# Short round magnetic lens: focal length and image rotation

## Result and conventions

I want the focal length and the image rotation of the objective lens in a 100 kV direct-write tool, treated as a short round magnetic lens. The beam runs along $+z$, the electron has charge $-e$ with $e>0$ and rest mass $m$, and $B(z)$ is the axial field on the axis. The field is static and vanishes outside $-\ell/2<z<\ell/2$. Angles count as positive when they turn $x$ towards $y$. A prime means $d/dz$.

The claim is

$$\frac1f=\frac{1}{8}\,\frac{e}{mV^*}\int B^2\,dz,\qquad \Theta=\sqrt{\frac{1}{8}\,\frac{e}{mV^*}}\int B\,dz .$$

Here $V^*$ is the relativistically corrected voltage. An electron accelerated from rest through $V$ has total energy $mc^2+eV$, so its momentum $p$ obeys

$$p^2c^2=(mc^2+eV)^2-m^2c^4,\qquad p^2=2emV^*,\qquad V^*=V\left(1+\frac{eV}{2mc^2}\right).$$

A static magnetic field does no work, so $p$ and the Lorentz factor $\gamma$ stay constant through the lens. I abbreviate

$$\theta'(z)=\frac{eB(z)}{2p},\qquad \theta(-\ell/2)=0,\qquad \Theta=\theta(\ell/2).$$

Since $e^2/(4p^2)=\tfrac{1}{8}\,e/(mV^*)$, the claim is the same as $1/f=\int\theta'^2dz$ and $\Theta=\int\theta'\,dz$. These are the two integrals I have to find.

## Route 1: forces on a ray

**Field near the axis.** To first order in the distance $r$ from the axis, $B_z=B(z)$. Then $\nabla\cdot\mathbf B=0$ gives $\partial_r(rB_r)=-rB'$, hence $B_r=-rB'/2$. In Cartesian components, $B_x=-xB'/2$ and $B_y=-yB'/2$.

**Equation of the ray.** I keep first order in $x$, $y$ and the slopes, so $d/dt=v\,d/dz$ with constant speed $v$. The force $-e\,\mathbf v\times\mathbf B$ and $p=\gamma mv$ give

$$p\,x''=-e\left(By'+\tfrac12B'y\right),\qquad p\,y''=e\left(Bx'+\tfrac12B'x\right).$$

With $w=x+iy$ the pair becomes one equation:

$$w''=\frac{ie}{p}\left(Bw'+\tfrac12B'w\right)=i\left(2\theta'w'+\theta''w\right).$$

**Turning frame.** I set $w=u\,e^{i\theta}$. The two sides become

$$w''=\left(u''+2i\theta'u'+i\theta''u-\theta'^2u\right)e^{i\theta},$$

$$i(2\theta'w'+\theta''w)=\left(2i\theta'u'-2\theta'^2u+i\theta''u\right)e^{i\theta}.$$

The terms in $u'$ and $\theta''$ cancel, and I am left with

$$u''+\theta'^2u=0 .$$

The coefficient is real and positive, so in the turning frame the ray is pulled towards the axis for either sign of $B$.

**Short lens.** Across a short field I hold $u$ at its value $u_L$ and integrate once:

$$u'_{\rm out}-u'_{\rm in}=-u_L\int\theta'^2dz=-\frac{u_L}{f}.$$

This is the kick of a thin lens with $1/f=\int\theta'^2dz$.

I want to know what holding $u$ fixed costs. Let a ray enter parallel to the axis with $u=1$, and let $\ell<f$. Define $\Gamma(z)=\int_{-\ell/2}^{z}\theta'^2ds$, which rises from 0 to $1/f$. As long as $u\ge0$, the ray equation gives $u'\le0$, so $u\le1$ and $-u'\le\Gamma\le1/f$. Therefore $u\ge1-\ell/f>0$ throughout the field, and these inequalities hold all the way. Let $1/f_{\rm ray}=-u'_{\rm out}$ be the strength from the full ray equation. Integrating by parts, with boundary terms that vanish at both ends,

$$\frac1f-\frac1{f_{\rm ray}}=\int\Gamma'(1-u)\,dz=\int\left(\frac1f-\Gamma\right)(-u')\,dz\le\int\left(\frac1f-\Gamma\right)\Gamma\,dz\le\frac{\ell}{4f^2}.$$

The last step uses that $(1/f-\Gamma)\Gamma$ cannot exceed $1/(4f^2)$. So

$$0\le1-\frac{f}{f_{\rm ray}}\le\frac{\ell}{4f},$$

and the relative error in the strength goes to zero with $\ell/f$.

**Image.** I place the lens at $z=0$, an object point $w_o$ at distance $a$ before it and a screen at distance $b$ behind it, both outside the field. A ray that meets the lens at $u_L$ arrives with slope $(u_L-w_o)/a$. On the screen,

$$u_i=u_L+b\left(\frac{u_L-w_o}{a}-\frac{u_L}{f}\right)=u_L\,b\left(\frac1a+\frac1b-\frac1f\right)-\frac ba\,w_o .$$

All rays from $w_o$ meet when $1/a+1/b=1/f$. Behind the field the turning frame stands at the fixed angle $\Theta$, so back in the laboratory

$$w_i=-\frac ba\,e^{i\Theta}w_o .$$

The minus sign is the usual inversion. The factor $e^{i\Theta}$ is the image rotation, with $\Theta=\int\theta'\,dz$. This completes the first derivation.

## Route 2: phase of the electron wave

Now I use neither forces nor rays. I start from the stationary scalar wave equation for a relativistic particle of charge $-e$ in a vector potential $\mathbf A$:

$$(\hat{\mathbf p}+e\mathbf A)^2\psi=p^2\psi .$$

**Envelope equation.** To first order in $r$ the round field has $\mathbf A=\tfrac12B(z)(-y,x,0)$. I write $\psi=e^{ipz/\hbar}\Psi$ and drop $\Psi''$ against $(p/\hbar)\Psi'$. Since $A_z=0$,

$$i\hbar\,\Psi'=\frac{(\hat{\mathbf p}_\perp+e\mathbf A)^2}{2p}\Psi .$$

Here $\nabla\cdot\mathbf A=0$, so $\hat{\mathbf p}_\perp$ and $\mathbf A$ may be multiplied in either order. The square expands to

$$\frac{(\hat{\mathbf p}_\perp+e\mathbf A)^2}{2p}=\frac{\hat p_\perp^2}{2p}+\frac{eB}{2p}\hat L_z+\frac{e^2B^2r^2}{8p}
=\frac{\hat p_\perp^2}{2p}+\theta'\hat L_z+\frac{p\,\theta'^2r^2}{2},$$

with $\hat L_z=x\hat p_y-y\hat p_x$.

**Rotation factor.** Both $\hat p_\perp^2$ and $r^2$ are unchanged by turns about the axis, so $\hat L_z$ commutes with them. The $\hat L_z$ term therefore splits off as the factor $\exp(-i\Theta\hat L_z/\hbar)$, whatever the length of the field. Because $\hat L_z=-i\hbar\,\partial_\varphi$, this factor turns the whole wave pattern by $+\Theta$.

**Lens factor.** For a short lens I drop $\hat p_\perp^2/2p$ inside the field, which means that the wave does not spread sideways there. The $r^2$ terms at different $z$ commute with one another, and their phases add. With $k=p/\hbar$ and $\mathcal R$ the turn by $\Theta$,

$$\Psi_{\rm out}(\mathbf r)=\exp\left(-\frac{ik r^2}{2}\int\theta'^2dz\right)\Psi_{\rm in}(\mathcal R^{-1}\mathbf r).$$

A wave with phase $-kr^2/(2f)$ converges on the axis at distance $f$. Comparing coefficients gives $1/f=\int\theta'^2dz$.

**Image.** A point source at $\mathbf r_o$, a distance $a$ before the lens, reaches the lens plane with phase $k|\mathbf r-\mathbf r_o|^2/(2a)$. Because a turn preserves lengths, the phase behind the lens is

$$\frac{k|\mathbf r-\mathcal R\mathbf r_o|^2}{2a}-\frac{kr^2}{2f}.$$

With $1/b=1/f-1/a$ I complete the square and get

$$-\frac{k}{2b}\left|\mathbf r+\frac ba\mathcal R\mathbf r_o\right|^2+\text{const}.$$

This wave converges at distance $b$ on the point $\mathbf r_i=-(b/a)\,\mathcal R\mathbf r_o$: an inverted image, scaled by $b/a$ and turned by $\Theta$. Inserting $\theta'=eB/(2p)$ and $p^2=2emV^*$ gives both formulas of the claim a second time.

## Numbers for a model objective

At 100 kV the corrected voltage is $V^*=$ 109.8 kV. For the lens I take a model field

$$B(z)=B_0\cos^2\frac{\pi z}{\ell},\qquad |z|<\frac{\ell}{2},$$

with an assumed peak $B_0=$ 0.12 T and an assumed length $\ell=$ 20 mm. Its integrals are $\int B\,dz=B_0\ell/2$ and $\int B^2dz=3B_0^2\ell/8$.

| Quantity | Model value |
|---|---|
| $\int B\,dz$ | 1.20 T mm |
| $\int B^2dz$ | 0.108 T² mm |
| Thin-lens $f$ | 46.2 mm |
| $f_{\rm ray}$ from the full ray equation | 47.9 mm |
| Rotation $\Theta$ | 0.537 rad, or 30.8° |

For $f_{\rm ray}$ I integrated $u''+\theta'^2u=0$ twice, which gives $u(z)=1-\int_{-\ell/2}^{z}(z-s)\,\theta'^2u\,ds$, and solved this on equal slices. The relative loss of strength, $1-f/f_{\rm ray}$, is 0.034. It lies below the bound $\ell/(4f)=$ 0.11.

With the object at an assumed distance $a=$ 400 mm, the thin-lens image lies at $b=$ 52.3 mm and is reduced by $b/a=$ 0.131. A pattern axis laid along $x$ in the object plane is written at $180°+\Theta$, which is 210.8° from $x$.

If I enter $V$ in place of $V^*$, I get $f=$ 42.1 mm and a rotation of 32.2°. The focal length comes out too short by the factor $V/V^*$, and the rotation too large by $\sqrt{V^*/V}$.

The plot below shows the thin-lens focal length against the accelerating voltage, once with $V^*$ and once with $V$ in its place, for the model field held at $B_0=$ 0.12 T and $\ell=$ 20 mm. The uncorrected line lies too low throughout, and the gap widens as the voltage rises.

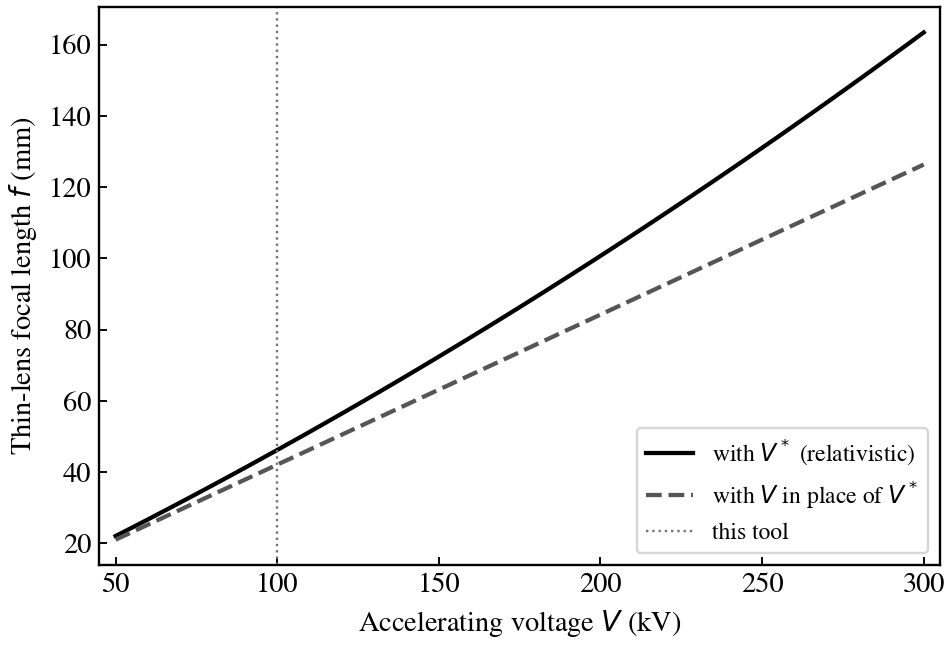

Two consequences for the column:

- Reversing the field changes $B$ to $-B$. The focal length stays and the rotation changes sign. Two lenses with opposite $\int B\,dz$ at the same $V^*$ both focus, while their rotations cancel.
- The Cauchy–Schwarz inequality gives $\Theta^2\le\ell\int\theta'^2dz=\ell/f$. If I shorten the lens at fixed $f$, the rotation goes to zero at least as fast as $\sqrt{\ell/f}$.

## What each route assumes

**Both routes.** The field is static, round and confined to $|z|<\ell/2$, with no electric field inside it. The electrons have one energy and do not act on one another. Object and image lie outside the field. The field is taken to first order in $r$. Relativity enters through $p$, and so through $V^*$.

**Route 1.** The electron is a classical particle, and its ray is kept to first order in offset and slope. The focal length needs $u$ constant across the field, and for $\ell<f$ the error of that step is bounded by $\ell/(4f)$. The rotation angle comes from the change of frame and does not need a short lens.

**Route 2.** The electron is a scalar wave, so spin is left out. The envelope varies slowly enough along $z$ for $\Psi''$ to be dropped. The focal length needs the transverse kinetic term dropped inside the field, which plays the part of constant $u$ in Route 1. The rotation needs $\hat L_z$ to commute with the other terms, which follows from the round field at any length.